# Equilibrium cluster distribution: mass action, Courtney factor, self-consistent correction

**Conventions.** $N_n$ is the number density of clusters with $n$ atoms at zero net flux between neighbouring sizes. $N_1$ is the density of free atoms (monomers). $N_{1e}(T)$ is the monomer density in equilibrium with the flat bulk condensed phase, and $S=N_1/N_{1e}$ is the saturation ratio. The vapour and its clusters form an ideal gas mixture at one temperature $T$; $k$ is Boltzmann's constant. The condensed phase has volume $v$ per atom and surface energy $\gamma$, both independent of cluster size. The superscript F marks the classical Frenkel distribution, C the Courtney form; the self-consistent distribution has no superscript.

## Problem 1. What mass action demands

Show that, at fixed $T$, the density $N_n$ is proportional to $S^n$.

**Solution.** With a reference density $N^\circ$, the Helmholtz free energy per volume of the mixture is

$$\frac{\mathcal F}{kT}=\sum_n N_n\left[\varphi_n(T)+\ln\frac{N_n}{N^\circ}-1\right],$$

where $\varphi_n$ contains the internal free energy of one cluster and depends on $T$, not on the densities.

Let $n\ge 2$ monomers join into one cluster, to the extent $\xi$ per volume: $N_n\to N_n+\xi$ and $N_1\to N_1-n\xi$. At equilibrium the derivative at $\xi=0$ vanishes:

$$\varphi_n+\ln\frac{N_n}{N^\circ}-n\left(\varphi_1+\ln\frac{N_1}{N^\circ}\right)=0 .$$

Hence

$$N_n=K_n(T)\,N_1^n,\qquad K_n=(N^\circ)^{1-n}e^{\,n\varphi_1-\varphi_n}.$$

Inserting $N_1=SN_{1e}$ gives

$$N_n=\left[K_nN_{1e}^n\right]S^n .$$

The bracket depends on $T$ alone and equals the cluster density at saturation, $S=1$. For $n=1$ the same form holds with $K_1=1$.

For $S>1$ this is a constrained equilibrium: clusters exchange atoms with the vapour while growth to the bulk phase is blocked.

## Problem 2. The Frenkel distribution and its two defects

Derive the work of forming a spherical cluster in the capillary model. Insert it in $N_n^{F}=N_1e^{-W_n/kT}$ and test the result against Problem 1 and at $n=1$.

**Solution.** A sphere of volume $nv$ has radius $r=(3nv/4\pi)^{1/3}$ and area

$$4\pi r^2=(36\pi)^{1/3}(nv)^{2/3}.$$

The chemical potential of the vapour exceeds its saturation value by $kT\ln S$. At saturation it equals that of the bulk condensed phase, whose pressure dependence is left out of the model. Moving $n$ atoms into the condensed phase and making the surface therefore costs

$$\frac{W_n}{kT}=-n\ln S+\theta n^{2/3},\qquad \theta=(36\pi)^{1/3}\frac{v^{2/3}\gamma}{kT}.$$

The Frenkel distribution becomes

$$N_n^{F}=N_1S^n e^{-\theta n^{2/3}}=N_{1e}S^{n+1}e^{-\theta n^{2/3}} .$$

Two defects follow.

- **Mass action.** The power of $S$ is $n+1$, whereas Problem 1 demands $n$. The prefactor $N_1$ brings in the surplus power.
- **Monomer limit.** At $n=1$ the formula returns $N_1^{F}=N_1Se^{-\theta}$. This differs from $N_1$ unless $S=e^{\theta}$.

## Problem 3. Repairing the prefactor

Keep the size dependence of the capillary model and write $N_n=f(S,T)\,N_n^{F}$ with $f$ independent of $n$. Find what mass action and the monomer limit each say about $f$.

**Solution.** Mass action requires $fS^{n+1}\propto S^n$ at fixed $T$, so

$$f=\frac{g(T)}{S}.$$

The function $g(T)$ remains free. The choice $g=1$ gives the Courtney form

$$N_n^{C}=\frac{N_n^{F}}{S}=N_{1e}S^n e^{-\theta n^{2/3}} .$$

The factor $1/S$ is the Courtney factor. It mends the first defect and leaves the second, since $N_1^{C}=N_1e^{-\theta}$.

The monomer limit requires $g(T)\,N_1e^{-\theta}=N_1$, so $g=e^{\theta}$. Therefore

$$\boxed{N_n=N_{1e}S^n\exp\left[-\theta\left(n^{2/3}-1\right)\right]=\frac{e^{\theta}}{S}\,N_n^{F}}$$

The surface term is now $\theta(n^{2/3}-1)$, which vanishes for a monomer: a free atom is charged no surface energy.

The two conditions do not by themselves fix the size dependence. Any function $w_n(T)$ with $w_1=0$ gives a distribution $N_{1e}S^ne^{-w_n}$ that obeys both. The term $n^{2/3}$ comes from the capillary model, and the constant $-1$ from the premise that $f$ is the same for all $n$.

## Problem 4. The same result from single-atom steps

A cluster of $n$ atoms gains an atom with frequency $a_n=k_nN_1$, where $k_n$ is independent of $S$. A cluster of $n+1$ atoms loses one with frequency

$$E_{n+1}=k_nN_{1e}\exp\left\{\theta\left[(n+1)^{2/3}-n^{2/3}\right]\right\}.$$

This is the capillary model for evaporation. Build $N_n$ upward from the actual monomers and locate the error in $N_n^F$.

**Solution.** Zero net flux between neighbours means $a_nN_n=E_{n+1}N_{n+1}$, so

$$\frac{N_{n+1}}{N_n}=S\exp\left\{-\theta\left[(n+1)^{2/3}-n^{2/3}\right]\right\}.$$

Multiplying the ratios from size 1 to size $n$, the surface terms telescope:

$$\frac{N_n}{N_1}=\prod_{m=1}^{n-1}\frac{N_{m+1}}{N_m}=S^{n-1}e^{-\theta(n^{2/3}-1)} .$$

With $N_1=SN_{1e}$ this is the boxed distribution.

The Frenkel densities have the same neighbour ratios, because a factor independent of $n$ cancels in them. Their error lies in the starting value $N_1^{F}\ne N_1$, which every larger size inherits.

## Problem 5. The factor in the nucleation rate

Let $c_n$ be the actual densities in a steady state with flux $J$ through all sizes, with $c_1=N_1$ held fixed and clusters removed at size $M+1$, so that $c_{M+1}=0$. Find $J$. What happens if $N_n^{F}$ replaces $N_n$?

**Solution.** The net flux between neighbours is

$$J=a_nc_n-E_{n+1}c_{n+1}=a_nN_n\left(\frac{c_n}{N_n}-\frac{c_{n+1}}{N_{n+1}}\right),$$

where zero net flux in equilibrium has eliminated $E_{n+1}$. Divide by $a_nN_n$ and sum from 1 to $M$. The right side telescopes to $c_1/N_1-0=1$:

$$J=\left[\sum_{n=1}^{M}\frac{1}{a_nN_n}\right]^{-1}.$$

Replacing every $N_n$ in the sum by $N_n^{F}=N_n/f$ gives

$$J^{F}=\frac{J}{f},\qquad f=\frac{e^{\theta}}{S}.$$

The correction to the rate is thus the same factor as in the distribution.

The discrepancy comes from the boundary value. With Frenkel densities the telescoped sum equals $c_1/N_1^{F}=f$, not 1. Keeping this value gives $J=f\,J^{F}$, the self-consistent rate again.

## Problem 6. Critical size and a lower bound on the factor

Treat $n$ as continuous and take $S>1$. Find the size $n^*$ at which $N_n$ is least, and the density there. Show that $f\ge e^{\theta/3}$ whenever $n^*\ge1$.

**Solution.** Consider

$$\ln\frac{N_n}{N_{1e}}=n\ln S-\theta n^{2/3}+\theta .$$

Its first derivative is $\ln S-\tfrac23\theta n^{-1/3}$, and its second is $\tfrac29\theta n^{-4/3}>0$. The minimum lies at

$$n^*=\left(\frac{2\theta}{3\ln S}\right)^3 .$$

The factor $f$ does not depend on $n$, so the Frenkel, Courtney and self-consistent forms share this $n^*$. The reduced classical barrier is

$$w^*=\theta n^{*2/3}-n^*\ln S=\frac{4\theta^3}{27(\ln S)^2},$$

and the density at the minimum is

$$N_{n^*}=N_{1e}\,e^{\theta-w^*}.$$

The condition $n^*\ge1$ means $\ln S\le\tfrac23\theta$. Then

$$\ln f=\theta-\ln S\ge\tfrac13\theta .$$

So whenever the critical cluster has at least one atom, the self-consistent densities exceed the Frenkel densities by at least $e^{\theta/3}$.

## Problem 7. Silicon vapour in a cooling plasma

A model silicon vapour cools in the tail of a plasma. Its clusters are neutral, and $T$ is the common temperature of atoms and clusters. The monomer partial pressure stays at $p_1=$ 50 Pa. The assumed parameters are:

- $v=$ 0.02 nm³ and $\gamma=$ 0.7 J/m², both constant in $T$;
- saturation pressure $p_0=$ 5 Pa at $T_0=$ 2000 K;
- heat of vaporisation $L=$ 4 eV per atom, constant in $T$.

(a) Compare the three distributions at $T_0$. (b) Follow $f$ and $N_{n^*}$ through 2050 K, 2000 K and 1950 K. (c) Down to which temperature does the bound of Problem 6 apply? (d) How do $f$ and $N_{n^*}$ at $T_0$ respond if $\gamma$ is raised by the fraction $\delta=$ 0.1?

**Solution (a).** At $T_0$ the saturation ratio is $S_0=p_1/p_0=$ 10, and the surface parameter is $\theta_0=$ 9.03. The correction factor is $f=e^{\theta_0}/S_0=$ 837. Densities relative to the actual monomer density $N_1$:

| $n$ | Frenkel $N_n^F/N_1$ | Courtney $N_n^C/N_1$ | self-consistent $N_n/N_1$ |
|---|---|---|---|
| 1 | 0.00119 | 1.19 × 10⁻⁴ | 1 |
| 2 | 5.93 × 10⁻⁵ | 5.93 × 10⁻⁶ | 0.0496 |
| 10 | 6.19 × 10⁻⁹ | 6.19 × 10⁻¹⁰ | 5.18 × 10⁻⁶ |

In each row the Courtney entry is the Frenkel entry divided by $S_0$, and the last entry is the Courtney entry times $e^{\theta_0}$. The self-consistent column alone returns the monomers that were put in.

The plot below shows the three distributions relative to $N_1$ as continuous functions of $n$, at $T_0=$ 2000 K with $S_0=$ 10 and $\theta_0=$ 9.03. On the logarithmic scale the curves differ only by constant vertical shifts, so all three have their minimum at the same critical size $n^*=$ 17.9. Only the self-consistent curve starts from 1 at $n=1$.

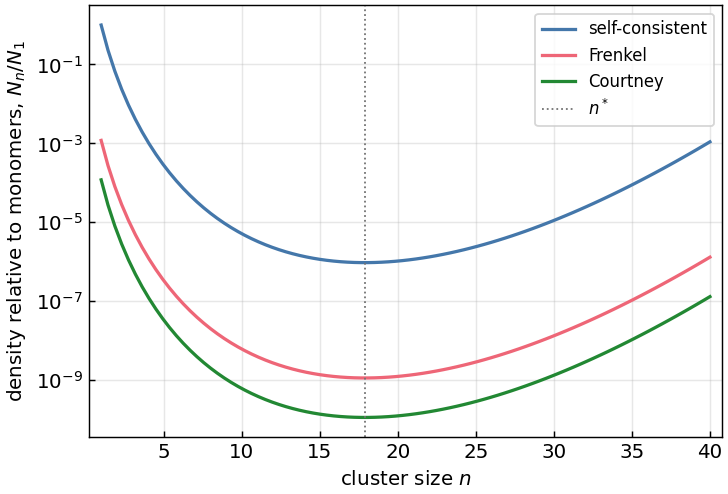

**Solution (b).** For an ideal vapour, with the condensed volume left out, the Clausius–Clapeyron equation reads $d\ln p_e/dT=L/kT^2$. Put $\lambda=L/kT_0=$ 23.2 and $y=T_0/T$. At constant $p_1$, integration gives

$$\ln S=\ln S_0+\lambda(y-1),\qquad \theta=\theta_0y .$$

The saturated monomer density is $N_{1e}=p_1/(SkT)$. The formulas of Problem 6 then give:

| $T$ (K) | $S$ | $\theta$ | $n^*$ | $f$ | $N_{n^*}^{F}$ (m⁻³) | $N_{n^*}$ (m⁻³) |
|---|---|---|---|---|---|---|
| 2050 | 5.68 | 8.81 | 38.7 | 1180 | 4.41 × 10⁶ | 5.22 × 10⁹ |
| 2000 | 10 | 9.03 | 17.9 | 837 | 2.06 × 10¹² | 1.73 × 10¹⁵ |
| 1950 | 18.1 | 9.26 | 9.68 | 582 | 1.50 × 10¹⁵ | 8.73 × 10¹⁷ |

The trend of $f$ follows from

$$\ln f=\theta_0y-\ln S_0-\lambda(y-1),\qquad \frac{d\ln f}{dy}=\theta_0-\lambda .$$

Here $\theta_0<\lambda$, so $f$ falls as the vapour cools: $S$ grows faster than $e^{\theta}$. Over the same three temperatures the critical size falls and $N_{n^*}$ rises.

**Solution (c).** The bound needs $\ln S\le\tfrac23\theta$, that is

$$y\left(\lambda-\tfrac23\theta_0\right)\le\lambda-\ln S_0 .$$

Both brackets are positive for this model, so the condition is $T\ge T_b$ with

$$T_b=T_0\,\frac{\lambda-\tfrac23\theta_0}{\lambda-\ln S_0}.$$

This gives $T_b=$ 1644 K. At $T_b$ the critical size is one atom, and the factor equals $e^{\theta/3}=$ 39.0. From the first temperature of the table down to $T_b$, the Frenkel form underestimates the self-consistent densities by at least this factor, because $f$ falls monotonically on cooling.

**Solution (d).** Since $\theta\propto\gamma$ and $w^*\propto\gamma^3$ at fixed $S$ and $T$, the two quantities are multiplied by

$$\frac{f'}{f}=e^{\delta\theta_0},\qquad \frac{N_{n^*}'}{N_{n^*}}=\exp\left\{\delta\theta_0-w_0^*\left[(1+\delta)^3-1\right]\right\},$$

where the prime marks the raised surface energy and $w_0^*=$ 20.6 is the reduced barrier at $T_0$. The values are 2.47 for $f$ and 0.00270 for $N_{n^*}$. A higher surface energy therefore enlarges the correction factor while it lowers the density of critical clusters. All these values belong to the model with its assumed $v$, $\gamma$, $p_0$ and $L$.